# Thermal runaway limit of heated indium phosphide etching

Dear colleague,

Your InP piece lies unclamped on a silicon carrier in a Cl₂ plasma. Etching releases heat, the heat warms the piece, and a warmer piece etches faster. Below a certain cooling coefficient $h_c$ the cool steady state no longer exists. At that limit, as I derive below,

$$T_c-T_b=\frac{kT_c^2}{E},\qquad h_c=\frac{H\,E\,R(T_c)}{k\,T_c^2},\qquad T_b=T_s+\frac{q}{h_c}.$$

Here $T_b$ is the temperature the piece would have with ion heating but without reaction heat. It depends on the cooling coefficient, so it must be taken at $h_c$ itself.

## 1. Premises and conventions

Temperatures are absolute, $k$ is Boltzmann's constant, and all fluxes are per unit area of the piece.

1. The piece has one uniform temperature $T$ and a constant heat capacity $C$ per area.
2. The etch flux, in InP formula units removed per area and time, is $R(T)=R_0e^{-E/kT}$ for $T_s\le T\le T_m$, with $E>0$ and $T_m<E/(2k)$.
3. Each formula unit removed leaves a constant heat $H>0$ in the piece.
4. Ions deliver a heat flux $q\ge 0$ that depends on neither $T$ nor $h$.
5. All heat leaves straight down through the carrier, whose back is held at $T_s$. The carrier stores no heat.

Premise 5 fixes the cooling coefficient. Let $h_g$ be the coefficient of the loose contact, $d$ the carrier thickness, $\kappa$ its constant thermal conductivity and $T_f$ the temperature of its front face. The same heat flux $j$ crosses both layers:

$$j=h_g(T-T_f)=\frac{\kappa}{d}(T_f-T_s).$$

Solving for the two temperature drops and adding them gives $T-T_s=j(1/h_g+d/\kappa)$. Hence

$$j=h(T-T_s),\qquad \frac1h=\frac1{h_g}+\frac d\kappa. \tag{1}$$

## 2. The heat balance as a curve

The heat stored per unit time is the heat supplied minus the heat removed:

$$C\frac{dT}{dt}=q+HR(T)-h(T-T_s). \tag{2}$$

At $T=T_s$ the right side is positive, so no steady state lies there. For $T>T_s$, define the cooling coefficient that would make $T$ a steady temperature:

$$g(T)=\frac{q+HR(T)}{T-T_s}. \tag{3}$$

Equation (2) then becomes

$$C\frac{dT}{dt}=(T-T_s)\,[\,g(T)-h\,]. \tag{4}$$

Steady states are the solutions of $g(T)=h$. The piece warms where $g>h$ and cools where $g<h$. A steady state on a falling part of $g$ is therefore stable: slightly below it the piece warms, and slightly above it the piece cools. On a rising part both signs are reversed, and the state is unstable.

## 3. The curve has one minimum

Differentiating (3) by the quotient rule gives

$$g'(T)=\frac{H\,\varphi(T)}{(T-T_s)^2},\qquad \varphi(T)=(T-T_s)R'(T)-R(T)-\frac qH. \tag{5}$$

The sign of $g'$ is the sign of $\varphi$. In the derivative of $\varphi$ the two terms $\pm R'$ cancel:

$$\varphi'(T)=(T-T_s)R''(T).$$

The Arrhenius law supplies

$$R'=\frac{E}{kT^2}R,\qquad R''=\frac{E}{kT^4}\left(\frac Ek-2T\right)R. \tag{6}$$

Since $T\le T_m<E/(2k)$, we have $R''>0$, and $\varphi$ increases strictly over the range. It starts from $\varphi(T_s)=-R(T_s)-q/H<0$. There are two cases.

- If $\varphi(T_m)\le 0$, then $g$ falls throughout the range, and no steady state is lost by tangency inside it.
- If $\varphi(T_m)>0$, then $\varphi$ has one zero $T_c$ between $T_s$ and $T_m$. The curve $g$ falls up to $T_c$ and rises beyond it.

The second case is the one with a runaway limit. Written out with (6), its condition is

$$\frac qH<R(T_m)\left[\frac{E(T_m-T_s)}{kT_m^2}-1\right]. \tag{7}$$

Let $h_c=g(T_c)$ be the minimum. Because $g\to\infty$ as $T\to T_s$ from above, the following holds:

- For $h>h_c$ there is one stable cool state below $T_c$. If also $h<g(T_m)$, there is one unstable state at some $T_u$ between $T_c$ and $T_m$.
- At $h=h_c$ the two states merge at $T_c$.
- For $h<h_c$ we have $g>h$ throughout the range. By (4), the temperature then rises until it leaves the range at $T_m$.

The last case is thermal runaway within these premises. For $h_c<h<g(T_m)$, a piece that starts below $T_u$ settles to the cool state, while one that starts between $T_u$ and $T_m$ heats up to $T_m$.

## 4. The limit

At the minimum $\varphi(T_c)=0$, which means

$$R(T_c)+\frac qH=(T_c-T_s)R'(T_c).$$

Inserting this in (3) cancels the factor $T_c-T_s$:

$$h_c=HR'(T_c)=\frac{H\,E\,R(T_c)}{kT_c^2}. \tag{8}$$

The steady balance at the limit is $h_c(T_c-T_s)=q+HR(T_c)$. Dividing by $h_c$ and subtracting $q/h_c$ gives

$$T_c-T_b=\frac{HR(T_c)}{h_c}=\frac{kT_c^2}{E},\qquad T_b=T_s+\frac q{h_c}. \tag{9}$$

This is the stated result.

**When carrier temperature and ion heat are fixed.** Here $T_b$ is not known in advance. Eliminating $h_c$ from (8) and (9) leaves one equation for $T_c$:

$$T_c-T_s=\frac{kT_c^2}{E}\left[1+\frac{q}{HR(T_c)}\right]. \tag{10}$$

Section 3 shows that it has one root in the range when (7) holds. Equation (8) then gives $h_c$.

**When $T_b$ is fixed.** Suppose you adjust $T_s$ along with $h$ so that $T_s+q/h$ stays constant. The balance (2) then contains $h(T-T_b)$ and no separate ion term, so the derivation applies with $q=0$ and $T_s$ replaced by $T_b$. Relation (9) is a quadratic in $T_c$. Because $T_c<E/(2k)$, its lower root applies:

$$T_c=\frac{E}{2k}\left(1-\sqrt{1-\frac{4kT_b}{E}}\right). \tag{11}$$

## 5. Three consequences for your runs

**The permitted reaction heating.** On the cool branch $\varphi<0$, so $(T-T_s)R'<R+q/H=h(T-T_s)/H$. Hence $HR'<h$, and the temperature rise due to reaction heat obeys

$$\frac{HR(T)}{h}<\frac{R}{R'}=\frac{kT^2}{E}. \tag{12}$$

Equality is reached at the limit.

**The acceleration of etching.** From (9),

$$\frac{E}{k}\left(\frac1{T_b}-\frac1{T_c}\right)=\frac{E(T_c-T_b)}{kT_bT_c}=\frac{T_c}{T_b},\qquad \frac{R(T_c)}{R(T_b)}=e^{T_c/T_b}. \tag{13}$$

Since $T_c>T_b$, reaction heat has raised the etch flux by more than a factor $e$ when the cool state disappears.

**The effect of ion heat and carrier temperature.** Since $\varphi'(T_c)>0$, the implicit function theorem makes $T_c$ a differentiable function of $q$ and $T_s$. Its variation does not contribute to the first derivatives of $h_c=g(T_c)$, because $g'(T_c)=0$. The explicit dependence in (3) gives

$$\frac{\partial h_c}{\partial q}=\frac1{T_c-T_s},\qquad \frac{\partial h_c}{\partial T_s}=\frac{h_c}{T_c-T_s}. \tag{14}$$

Both are positive: more ion heat or a warmer carrier demands better cooling.

## 6. A numerical illustration

Take a carrier back at 350 K and a carrier thickness of 0.5 mm. For silicon I use $\kappa=$ 130 W/(m K), a compiled value listed by the Ioffe Institute without a stated temperature. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| activation energy $E$ | 0.8 eV |
| reaction heat $H$ per formula unit | 4 eV |
| etch flux at 450 K | 10¹⁷ cm⁻² s⁻¹ |
| ion heat flux $q$ | 2000 W/m² |
| upper end $T_m$ of the Arrhenius range | 550 K |
| contact coefficient $h_g$ in the run | 40 W/(m² K) |

The results are therefore those of the model piece. Condition (7) is met. Equation (10) is solved numerically, and (8) and (9) give the rest:

| Quantity at the limit | Value |
|---|---|
| $T_c$ | 447.4 K |
| $T_b$ | 425.8 K |
| $T_c-T_b$ | 21.6 K |
| $h_c$ | 26.4 W/(m² K) |
| $R(T_c)/R(T_b)$ | 2.86 |

By (1), the carrier contributes the fraction $h_cd/\kappa=$ 1.0 × 10⁻⁴ of the thermal resistance at the limit. The loose contact supplies the rest.

With the assumed contact, the run has a cool steady state at 401.3 K. Its reaction heating is 1.31 K, below the bound of 17.3 K from (12). The unstable state lies at 491.5 K, so a piece pushed between that temperature and $T_m$ runs away even with this contact.

The cooling coefficient $g(T)$ from (3), which would make $T$ a steady temperature, is plotted against $T$ with the carrier back held at 350 K, the ion heat flux at 2000 W/m² and the etching parameters at their tabulated values. The line for the run cuts the curve twice, at the stable cool state on the falling part and at the unstable state on the rising part. Lowering $h$ brings the two crossings together until they merge at the minimum, where $h=h_c$ and $T=T_c$.

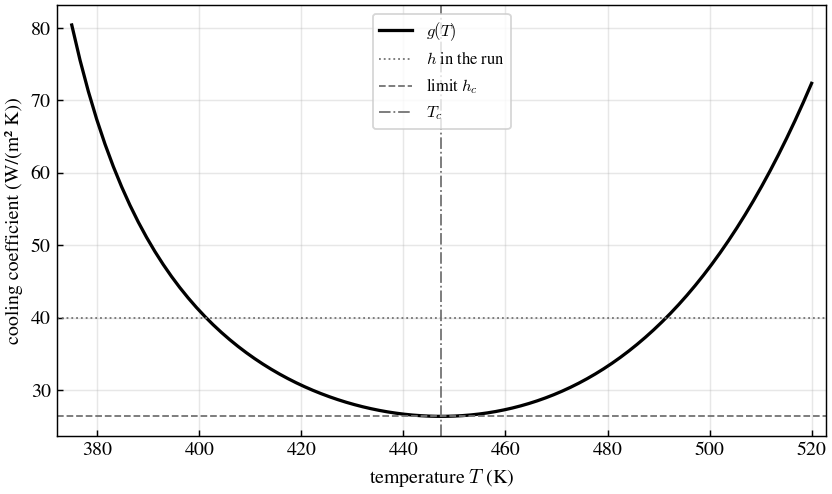

The run also shows why $T_b$ must follow the cooling. Its present value is 400.0 K. If that value were inserted in (11) and (8), the limit would appear to be 7.33 W/(m² K), below the correct 26.4 W/(m² K). The lower figure would require the carrier back to be cooled to 127 K as the contact worsens. With the carrier back kept at 350 K, the cool state is lost once the overall cooling coefficient falls below 26.4 W/(m² K).